The light small polaron of the lattice Fröhlich model

Student: I want to know why a self-trapped carrier should move at all. If it digs a well in the lattice, it sits in the well.

Lecturer: Let us put the premises down first. One hole moves on an infinite chain of sites n with spacing a. Its transfer energy to a nearest neighbour is t > 0. A row of ions, numbered m, has mass M and displacements xₘ. Each ion is an independent oscillator of the same angular frequency ω₀, so the phonons are dispersionless. A hole on site n pulls on ion m with a force fₘ(n) along the positive direction of xₘ.

Student: So what is the Hamiltonian?

Lecturer: With |n⟩ for the hole on site n,

H = −t Σₙ (|n+1⟩⟨n| + |n⟩⟨n+1|) + Σₘ [pₘ²/(2M) + Mω₀²xₘ²/2] − Σₙ |n⟩⟨n| Σₘ fₘ(n) xₘ.

Energies are counted from the zero-point energy of the oscillators. Translation symmetry makes the force depend on m − n alone: fₘ(n) = F(m−n). I also require that Σₘ F(m)² be finite and not zero.

Student: Which limit do we take?

Lecturer: The antiadiabatic one: t/ħω₀ → 0, with the ratio of the coupling energy to ħω₀ held fixed. We look at the lowest band, in which no phonon is excited above the displaced lattice.

STEP 1: THE WELL

Student: Then start with t = 0.

Lecturer: The hole stays on one site n, and each ion feels a constant force. Completing the square gives

Mω₀²xₘ²/2 − fₘ(n)xₘ = Mω₀²[xₘ − Xₘ(n)]²/2 − fₘ(n)²/(2Mω₀²), with Xₘ(n) = fₘ(n)/(Mω₀²).

The oscillator keeps its frequency. Its centre moves to Xₘ(n), and its energy drops by the last term. Summed over the ions, the drop is the polaron energy

Ep = Σₘ fₘ(0)²/(2Mω₀²).

The choice of site 0 does not matter, because a shift of n renumbers the terms.

Student: That is my point. The hole has gained Ep by staying put.

Lecturer: It gains the same Ep on every site. Write Φₙ for the product of oscillator ground states centred at Xₘ(n). The states |n⟩Φₙ all have energy −Ep. They are orthonormal, since the hole sits on different sites. The next states at t = 0 lie ħω₀ higher. A small t acts on this degenerate set, so we need its matrix elements within the set. The well does not select a site.

STEP 2: THE TRANSFER OF HOLE AND WELL TOGETHER

Student: When the hole hops, the ions are still where they were.

Lecturer: Yes, and the matrix element contains that mismatch as an overlap:

⟨n+1|⟨Φₙ₊₁| H |n⟩|Φₙ⟩ = −t ⟨Φₙ₊₁|Φₙ⟩.

The hopping term does not act on the ions, so nothing but the overlap multiplies −t. For one ion the ground state is (Mω₀/πħ)^(1/4) exp(−Mω₀x²/2ħ). Take two copies with centres a distance d apart. Their product is a Gaussian about the midpoint, and completing the square in its exponent leaves

overlap = exp(−Mω₀d²/(4ħ)).

Student: And there are infinitely many ions. Doesn't the product vanish?

Lecturer: The exponents add, so the question is whether their sum is finite. Call the total S:

⟨Φₙ₊₁|Φₙ⟩ = exp(−S), S = (Mω₀/4ħ) Σₘ [Xₘ(n+1) − Xₘ(n)]².

Insert the centres and expand the square, taking n = 0:

Σₘ [fₘ(1) − fₘ(0)]² = Σₘ fₘ(1)² + Σₘ fₘ(0)² − 2 Σₘ fₘ(0)fₘ(1).

The first two sums are equal by translation. The cross sum is finite by the Cauchy–Schwarz inequality, so S is finite and the overlap does not vanish.

Student: Where does Ep come in?

Lecturer: Factor out the common sum. Define

γ = 1 − Σₘ fₘ(0)fₘ(1) / Σₘ fₘ(0)²,

where the argument 1 means the neighbouring site, at distance a. The sum of squared differences is then 2γ Σₘ fₘ(0)², and

S = (Mω₀/4ħ) · 2γ Σₘ fₘ(0)²/(M²ω₀⁴) = γ Σₘ fₘ(0)²/(2Mħω₀³) = γ Ep/ħω₀.

Student: You used the right-hand neighbour. What about the left?

Lecturer: The cross sum for the left neighbour is Σₘ F(m)F(m+1). Renumbering m turns it into Σₘ F(m−1)F(m), the sum for the right neighbour. So F need not be even for the two transfers to agree.

STEP 3: THE MASS

Student: Now the band.

Lecturer: To first order in t, the degenerate states form a chain with transfer energy t exp(−S). Bloch sums over n of exp(ikna)|n⟩Φₙ diagonalise it:

E(k) = −Ep − 2t exp(−S) cos ka.

The effective mass is ħ² divided by d²E/dk² at k = 0. A rigid lattice without coupling has E(k) = −2t cos ka, whose curvature at k = 0 is 2ta². So

m = ħ²/(2ta²), m* = ħ²/(2t exp(−S) a²),

and their ratio is

m*/m = exp(γ Ep/ħω₀).

Student: I distrust first order. If exp(−S) is small, a second-order term without that factor could beat it.

Lecturer: Then let us work out the second-order term. Two hops can bring the hole back to site n, which shifts all sites equally and leaves the curvature alone. Or they can carry it from n to n+2 through n+1, or the mirror image. In between, the ions are excited by k ≥ 1 quanta about their centres for site n+1, at an energy cost kħω₀.

Student: You need the overlap of a shifted ground state with an excited state.

Lecturer: A ground state shifted by d is an eigenstate of the lowering operator with eigenvalue u = d√(Mω₀/2ħ). Its amplitude on ν quanta therefore obeys c_ν = u c_(ν−1)/√ν. Normalisation then gives

c_ν = exp(−u²/2) u^ν/√(ν!).

For ion m let uₘ belong to the shift Xₘ(n) − Xₘ(n+1), and vₘ to Xₘ(n+2) − Xₘ(n+1). The sums of uₘ² and of vₘ² both equal 2S. The two overlaps together supply exp(−2S) times a product of (uₘvₘ)^ν/ν! over the ions. By the multinomial theorem, all states with k quanta in total contribute s^k/k!, where s = Σₘ uₘvₘ.

Student: And then you divide by the energy cost.

Lecturer: Yes. Second-order degenerate perturbation theory gives the matrix element −A₂ from n to n+2, with

A₂ = (t²/ħω₀) exp(−2S) K(s), K(s) = Σ s^k/(k·k!) over k ≥ 1 = ∫₀¹ [exp(su) − 1]/u du.

The integral follows by expanding the exponential and integrating term by term.

Student: What is s in terms of the forces?

Lecturer: Multiply out the product of differences. With the cross sums divided by Σₘ fₘ(0)²,

s = (Ep/ħω₀) [1 − 2(1−γ) + c₂], c₂ = Σₘ fₘ(0)fₘ(2)/Σₘ fₘ(0)².

The 1 comes from the squared force for the middle site. The two nearest-neighbour products give −2(1−γ), and the product for the two outer sites gives c₂.

Student: How does this change the mass?

Lecturer: The band gains the term −2A₂ cos 2ka. Its curvature at k = 0 is 8A₂a², to be compared with 2t exp(−S)a² from first order. The ratio of the two is

r = 4A₂/[t exp(−S)] = 4(t/ħω₀) exp(−S) K(s).

At fixed Ep/ħω₀ and fixed shape of the force, r goes to zero in proportion to t/ħω₀. A term of order p in the perturbation series is t(t/ħω₀)^(p−1) times a coefficient that depends on the fixed ratios, so each higher order also vanishes relative to the first. That is why the mass formula holds in the antiadiabatic limit.

STEP 4: WHAT γ MEASURES

Student: I still find it odd. A hole that drags a wide cloud of displaced ions ought to have more to carry.

Lecturer: Look at what enters each quantity. Ep contains the squared displacements. S contains the squared changes of displacement when the hole moves by one site. An ion that is displaced equally for both positions contributes to Ep and nothing to S.

Student: Could γ then be zero, or negative?

Lecturer: We found that Σₘ [fₘ(1) − fₘ(0)]² = 2γ Σₘ fₘ(0)², so γ cannot be negative. It could vanish if all F(m) were equal, but then Σₘ F(m)² would be zero or infinite, which we excluded. Hence γ > 0. If the forces all have the same sign, the cross sum is not negative and γ ≤ 1.

Student: What does the Holstein model give?

Lecturer: There the hole acts on the ion at its own site: F(0) = κ and F(m) = 0 otherwise. No ion feels the hole from both sites, so fₘ(0)fₘ(1) = 0 for each m. Thus

γ = 1, Ep = κ²/(2Mω₀²), m*/m = exp(Ep/ħω₀).

One well must disappear completely and another must form. Any coupling with 0 < γ < 1 gives a lighter polaron than this at the same Ep and ħω₀. That is the sense of the word light.

STEP 5: THE LONG-RANGE CHAIN

Student: Show me a force that really does it, and don't pick it to suit the answer.

Lecturer: Take Coulomb attraction. Let the row of ions run parallel to the chain at a distance a, with one ion opposite each site. Each ion has charge −Ze, the hole has charge +e, and there is no screening. The ions vibrate perpendicular to the chain, and xₘ is positive towards it. Counter-charges that make the row neutral are held fixed. The static potential is then the same on each site and drops into the zero of energy.

Student: The separation of site n and ion m is r = a√((m−n)²+1).

Lecturer: Right. The attraction is Ze²/(4πε₀r²), and its component towards the chain carries the factor a/r. Therefore

fₘ(n) = Ze²a/(4πε₀r³) = κ[(m−n)²+1]^(−3/2), κ = Ze²/(4πε₀a²).

We take the force at xₘ = 0, which is the linear coupling of the Hamiltonian. This is the lattice Fröhlich model on a chain, and κ is the force on the ion opposite the hole.

Student: Now two sums.

Lecturer: With m running over all integers,

A = Σₘ (m²+1)^(−3) = 1.2686,
B = Σₘ (m²+1)^(−3/2) [(m−1)²+1]^(−3/2) = 0.77724.

They give

Ep = A κ²/(2Mω₀²) = 1.27 κ²/(2Mω₀²), γ = 1 − B/A = 0.39.

Student: You cut those sums off somewhere.

Lecturer: At |m| = 40. The omitted terms of A are smaller than |m|^(−6). Those of B are smaller than (m−1)^(−6) on the positive side and |m|^(−6) on the negative side. Comparing with the integral of y^(−6), what is left out of either sum is below 5 × 10⁻⁹.

Student: Is there a check that does not add up the same terms?

Lecturer: For A there is. Start from the known series Σₘ 1/(m²+b) = π coth(π√b)/√b for b > 0. Differentiate twice with respect to b, halve the result and set b = 1:

A = (3π/8) coth π + (3π²/8)/sinh²π + (π³/4) coth π/sinh²π = 1.2686.

Student: One more objection. You compare with Holstein at equal Ep. The long-range force has a larger Ep at equal κ, so you may have hidden a cost.

Lecturer: Compare at equal κ, then. The Holstein exponent is κ²/(2Mħω₀³). The long-range exponent is γA = A − B times that, and A − B = 0.491. This is less than 1, so the long-range polaron is lighter at equal κ too, although it is more deeply bound.

STEP 6: A CHANNEL ON A GATE OXIDE

Student: Can we put it into a transistor? Say, a rubrene channel on Ta₂O₅.

Lecturer: We can borrow the geometry: a chain of molecules in the channel and a row of ions in the oxide. The parameters are assumed, and the results belong to this model, not to the two materials. Let the spacing be a = 0.5 nm, the ionic charge number Z = 2, the ion mass M = 16 amu, the phonon energy ħω₀ = 40 meV and the transfer energy t = 1 meV, all of them assumed.

Student: First the force.

Lecturer: κ = Ze²/(4πε₀a²) = 11.5 eV/nm. The polaron energy follows as

Ep = Aκ²/(2Mω₀²) = 137 meV, Ep/ħω₀ = 3.44.

The exponent is S = γEp/ħω₀ = 1.33, and the mass ratio is

m*/m = exp(S) = 3.78.

Student: And a Holstein polaron of the same depth?

Lecturer: With γ = 1 and the same Ep and ħω₀, m*/m = exp(Ep/ħω₀) = 31.1. The long-range polaron is lighter by a factor of 8.21.

Step 6 compares the two polarons at a single depth, marked by the vertical line at Ep/ħω₀ = 3.44; the curves show m*/m = exp(γEp/ħω₀) in the antiadiabatic limit at other depths too, with γ held at 0.39 for the long-range force and at 1 for Holstein. Both masses start from the rigid-lattice value and grow exponentially, but the long-range one grows more slowly, so its advantage increases with depth.

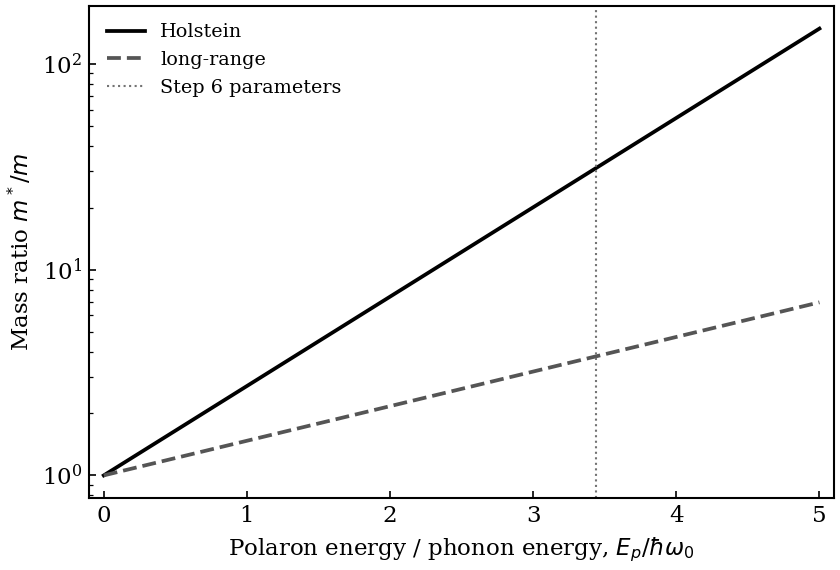

Student: You owe me the second-order term. Here t/ħω₀ is 0.0250, not zero.

Lecturer: For the long-range force c₂ = 0.260, which gives s = 0.118 and r = 0.0032. For the Holstein force c₂ = 0 and γ = 1, so s = Ep/ħω₀ and r = 0.037. These are the fractions by which second order raises the curvature at k = 0, and both are below one twentieth.

Student: So the hole digs its well and still moves, because all sites have the same energy and the overlap exp(−S) is not zero. And it is lighter than the Holstein polaron of equal depth, because the wells for neighbouring sites largely overlap.

Lecturer: In numbers, the normalised overlap of the two force patterns is 1 − γ = 0.61. The first-order polaron band is 4t exp(−S) = 1.06 meV wide, against 4t exp(−Ep/ħω₀) = 0.129 meV for the Holstein polaron of equal depth.